Question: What does weak interlayer hopping do to the 2D van Hove singularities of an xy band?

I am modelling the xy band of cubic SrTiO₃ by a square-lattice band in the plane plus a weak hopping t_z along z:

E(k) = −2t (cos k_x a + cos k_y a) − 2t_z cos k_z a

For t_z = 0 the density of states has a step at the band bottom and a logarithmic divergence at the band centre. What replaces the step and the logarithm when t_z is small but not zero? I would like every step of the derivation, and a number for the height of whatever replaces the divergence.

Answer

In short: the in-plane density of states gets averaged over an arcsine distribution of width 4t_z. The step turns into an arccos ramp between an M0 and an M1 point. The logarithm turns into a flat plateau between an M1 and an M2 point, with arccosh flanks outside. Here is the derivation.

1. Premises and conventions

(a) There is one xy-type orbital per cell of a simple cubic lattice with lattice constant a. Orbitals on different sites are orthonormal, and the on-site energy is the zero of energy.

(b) The Hamiltonian has matrix elements −t to the four neighbours in the plane and −t_z to the two neighbours along z, with t > 0 and t_z > 0. All other elements vanish. A Bloch sum with wave vector k then has the energy −t Σ exp(ik·R) over the in-plane neighbours R, plus −t_z Σ exp(ik·R) over the two along z. Pairing R with −R gives the E(k) of the question.

(c) t_z ≪ t. The formulas for the ramp, the plateau and the flanks are leading-order results in t_z/t, at energies within a fixed multiple of t_z from the 2D singularity.

(d) Densities of states are per cell and per spin:

g(E) = ⟨δ(E − E(k))⟩

where ⟨…⟩ is the average over the Brillouin zone. Integrated over the band, g gives 1.

I use the phases φx = k_x a, φy = k_y a and θ = k_z a. The zone is a cube, so the three phases are independent and uniform on (−π, π). I write ε = −2t (cos φx + cos φy) for the in-plane energy and g₂(ε) for its density of states. The density of states with interlayer hopping is g₃(E).

2. The convolution

The total energy is ε + u with u = −2t_z cos θ. Averaging first over φx and φy at fixed θ gives g₂(E − u). What remains is the average over θ. The integrand is even in θ, so half the range suffices:

g₃(E) = (1/π) ∫₀^π dθ g₂(E + 2t_z cos θ)     (1)

The same statement can be written with the distribution P(u) of u. Each value of u with |u| < 2t_z is reached at two angles in a period. Each contributes 1/(2π |du/dθ|), and |du/dθ| = 2t_z |sin θ| = √(4t_z² − u²). Hence

P(u) = 1 / (π √(4t_z² − u²)),   |u| < 2t_z     (2)

g₃(E) = ∫ du P(u) g₂(E − u)

This is the arcsine law. Equation (1) holds for any t_z; the smallness of t_z enters when g₂ is replaced by its singular form.

3. The 2D density of states, with its constants

The plateau height depends on the constant inside the logarithm, so g₂ is needed beyond the statement that it diverges.

Set φx = p + q and φy = p − q. This map has a Jacobian of constant magnitude 2 and covers the (φx, φy) torus twice. Independent uniform p and q therefore produce independent uniform φx and φy. In the new variables

ε = −4t cos p cos q

At fixed p this is again a cosine of a uniform phase, so ε follows the arcsine law (2) with half-width 4t |cos p| in place of 2t_z. Averaging over p, with four equivalent quarters of the period, gives

g₂(ε) = (2/π²) ∫ dp / √(16t² cos²p − ε²)

where p runs from 0 to the zero of the root. With e = |ε|/(4t) and κ² = 1 − e² the root equals 4t √(κ² − sin²p). Substitute sin p = κ sin α. Then cos p dp = κ cos α dα, the root becomes 4t κ cos α, and dp divided by the root is dα/(4t cos p). The result is

g₂(ε) = Q(e) / (2π²t),   Q(e) = ∫₀^(π/2) dα / √(1 − κ² sin²α)     (3)

for |ε| < 4t, and zero outside. Q(e) is the complete elliptic integral K(m) with parameter m = 1 − e². Taking a factor e² out of the root and replacing α by π/2 − α gives the equivalent form Q(e) = K(1 − 1/e²)/e.

The step. At the band edge e → 1, so κ → 0 and Q → π/2. Thus g₂ jumps from zero to

g_s = 1/(4πt)     (4)

at ε = −4t.

The logarithm. Near the band centre e → 0. Replace α by π/2 − α in (3):

Q(e) = ∫₀^(π/2) dα / √(sin²α + e² cos²α)

Split the numerator as 1 = cos α + (1 − cos α).

First part: with s = sin α it is ∫₀¹ ds / √(e² + κ²s²) = (1/κ) arsinh(κ/e) = (1/κ) ln((1 + κ)/e), because κ² + e² = 1. As e → 0 this differs from ln(2/e) by an amount that tends to zero, since 1/κ − 1 is of order e² and e² ln(1/e) → 0.

Second part: the root is at least sin α, so the integrand is bounded by (1 − cos α)/sin α = tan(α/2), which is integrable. By dominated convergence the limit e → 0 may be taken inside. It gives ∫₀^(π/2) tan(α/2) dα = −2 ln cos(π/4) = ln 2.

The sum is Q(e) = ln(4/e) + (a remainder that tends to zero). With e = |ε|/(4t),

g₂(ε) ≈ g₀ ln(W/|ε|),   g₀ = 1/(2π²t),   W = 16t     (5)

So W is 16t, which is twice the 2D bandwidth 8t.

4. The step becomes an arccos ramp

Let x = E + 4t be the energy measured from the 2D band bottom, with |x| of order t_z. Every argument of g₂ in (1) then lies within a few t_z of the edge. There g₂ equals g_s times a unit step, up to a relative correction that vanishes as t_z/t → 0. So g₃ is g_s times the fraction of angles θ in (0, π) for which

x + 2t_z cos θ > 0

For |x| < 2t_z the condition reads cos θ > −x/(2t_z). Since the cosine decreases on (0, π), it holds for θ below arccos(−x/(2t_z)). Therefore

g₃ = 0   for x < −2t_z
g₃ = (g_s/π) arccos(−x/(2t_z))   for |x| < 2t_z     (6)
g₃ = g_s   for x > 2t_z

At x = 0, where the step used to be, g₃ = g_s/2.

Both ends of the ramp are square-root singularities. For small positive z, arccos(1 − z) ≈ √(2z). At a distance δ above the lower end, x = −2t_z + δ, this gives

g₃ ≈ (g_s/π) √(δ/t_z)     (7)

At a distance δ below the upper end, arccos(−1 + z) = π − arccos(1 − z) gives g₃ ≈ g_s − (g_s/π) √(δ/t_z).

Equation (7) can be checked without any convolution. Near k = 0 the dispersion is E ≈ E_min + t φx² + t φy² + t_z θ². The states within δ of the minimum fill an ellipsoid of volume (4π/3) δ^(3/2)/(t √t_z) in phase space. Dividing by (2π)³ and differentiating with respect to δ gives √δ/(4π² t √t_z). By (4), g_s/π = 1/(4π²t), so the two results agree.

5. The average of the logarithm

Now let E be of order t_z, measured from the band centre. Inserting (5) into (1) requires the average of ln|E + 2t_z cos θ|. Put y = E/(2t_z). The logarithm splits into ln(2t_z) + ln|y + cos θ|. Replacing θ by π − θ changes the sign of the cosine, so what is needed is

J(y) = (1/π) ∫₀^π dθ ln|y − cos θ|

The same replacement shows J(−y) = J(y), so take y ≥ 0.

Case y < 1. Write y = cos φ. Then

cos φ − cos θ = 2 sin((θ + φ)/2) sin((θ − φ)/2)

and therefore

ln|y − cos θ| = −ln 2 + ln|2 sin((θ + φ)/2)| + ln|2 sin((θ − φ)/2)|

The left side is even in θ, so J is also its average over a full period. Over a full period the shifts by ±φ do not matter, and the last two terms each average to the same number, namely ln 2 + S/π with

S = ∫₀^π ln sin v dv

To find S, insert sin v = 2 sin(v/2) cos(v/2). The factor 2 contributes π ln 2. The sine factor contributes 2 ∫₀^(π/2) ln sin w dw, which equals S by the symmetry of the sine about π/2. The cosine factor contributes the same, by w → π/2 − w. So S = π ln 2 + 2S, which gives S = −π ln 2. Both terms average to zero, and

J(y) = −ln 2   for |y| < 1     (8)

The dependence on y has dropped out. This is the origin of the plateau.

Case y > 1. Write y = cosh η with η > 0, and ρ = exp(−η) < 1. Then

y − cos θ = (1/(2ρ)) (1 − 2ρ cos θ + ρ²) = (1/(2ρ)) |1 − ρ exp(iθ)|²

so that

ln(y − cos θ) = η − ln 2 + 2 Re ln(1 − ρ exp(iθ))

The last logarithm has the series −Σ ρⁿ exp(inθ)/n with n ≥ 1, which converges uniformly because ρ < 1. Every term averages to zero over a period. Hence

J(y) = arccosh|y| − ln 2   for |y| > 1     (9)

The two expressions meet at |y| = 1, where arccosh 1 = 0.

6. The logarithm becomes a plateau with flanks

Combining (1), (5), (8) and (9),

g₃(E) = g₀ [ln W − ln(2t_z) − J(E/(2t_z))]

which is

g₃(E) = g₀ ln(W/t_z)   for |E| < 2t_z     (10)

g₃(E) = g₀ [ln(W/t_z) − arccosh(|E|/(2t_z))]   for |E| > 2t_z     (11)

The remainder dropped in (5) is harmless here. For |E| ≤ C t_z with fixed C, its average cannot exceed its largest magnitude on |ε| ≤ (C + 2) t_z, and in units of g₀ that tends to zero with t_z/t. The plateau is thus flat at leading order.

Outside the plateau, arccosh(1 + z) ≈ √(2z) for small z. At a distance δ beyond either edge,

g₃ ≈ g₀ ln(W/t_z) − g₀ √(δ/t_z)

so the slope is zero on the inner side of each kink and diverges on the outer side.

7. Which critical points are these?

The gradient of E(k) vanishes where each phase is 0 or π. The curvature along a phase is positive at 0 and negative at π. Let Mj denote a critical point with j negative curvatures. The eight points are

(φx, φy, θ)            energy          type
(0, 0, 0)              −4t − 2t_z      M0
(0, 0, π)              −4t + 2t_z      M1
(π, 0, 0), (0, π, 0)   −2t_z           M1
(π, 0, π), (0, π, π)   +2t_z           M2
(π, π, 0)              +4t − 2t_z      M2
(π, π, π)              +4t + 2t_z      M3

The ramp (6) runs from M0 to the first M1 point. The plateau (10) runs from the pair of M1 points to the pair of M2 points. Each 2D critical point has split into two 3D ones, 4t_z apart: one with the interlayer phase at its minimum, one at its maximum.

The band top needs no new calculation. Shifting all three phases by π reverses the sign of E(k), so g₃(−E) = g₃(E), and the upper step becomes the mirror image of (6).

8. Back to two dimensions, and where the states went

For |E| ≫ t_z, arccosh(|E|/(2t_z)) approaches ln(|E|/t_z), and (11) returns to g₀ ln(W/|E|). The interlayer hopping is thus visible in a window of a few t_z. Inside it the divergence is cut off at the value that the 2D formula has at |E| = t_z. Halving t_z halves the plateau width and raises its height by g₀ ln 2.

The states removed from the peak can be accounted for:

– For |E| < t_z the plateau lies below the 2D curve. The missing area is 2g₀ ∫₀^(t_z) ln(t_z/E) dE = 2g₀t_z.

– For t_z < |E| < 2t_z it lies above. The extra area is 2g₀ ∫ ln(E/t_z) dE = 2g₀t_z (2 ln 2 − 1).

– For |E| > 2t_z the excess is g₀ [ln(2y) − arccosh y] with y = |E|/(2t_z). An antiderivative of the bracket is y ln(2y) − y − y arccosh y + √(y² − 1). It tends to 0 for large y and equals ln 2 − 1 at y = 1, so the integral over y is 1 − ln 2. With dE = 2t_z dy and two sides, the extra area is 4g₀t_z (1 − ln 2).

The two gains add up to 2g₀t_z, which is the loss.

9. A number for the xy band on the SrTiO₃ lattice

The lattice constant is a = 3.905 Å (cubic SrTiO₃, room temperature, compiled value listed by Yubo Zhang 2017). For the hoppings I take the assumed model values t = 0.3 eV and t_z = 0.03 eV, so the densities of states below belong to this model.

The kinks lie at ±2t_z = ±60 meV around the band centre, and the plateau is 120 meV wide. The constants in (5) are g₀ = 0.169 per eV and W = 4.8 eV. Equation (10) gives the plateau height

g₀ ln(W/t_z) = 0.857 states per eV, per cell and per spin.

The logarithmic peak gives way to a flat plateau, which crosses the 2D curve at |E| = t_z and ends in a kink at |E| = 2t_z; beyond the kink the density of states drops steeply at first and then approaches the 2D curve from above. Plotted against the distance from the band centre are the leading-order forms, (5) without interlayer hopping and (10) and (11) with it, for t = 0.3 eV and t_z = 0.03 eV.

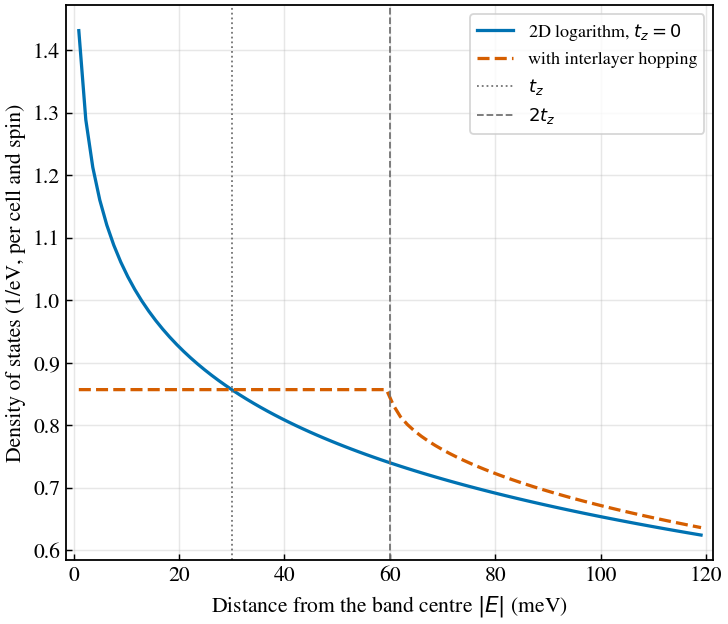

To test the leading-order formulas, I put the full elliptic integral (3) into the average (1) and integrated numerically:

Energy      (10) or (11)      full average      (per eV, cell and spin)
E = 0       0.8570            0.8572
E = 4t_z    0.6346            0.6359

The relative differences are 0.022 percent on the plateau and 0.19 percent on the flank.

With both spins and the cell volume a³, the plateau height becomes

2g₀ ln(W/t_z)/a³ = 28.8 states per eV and nm³.

This finite value stands where the model without interlayer hopping has its logarithmic divergence.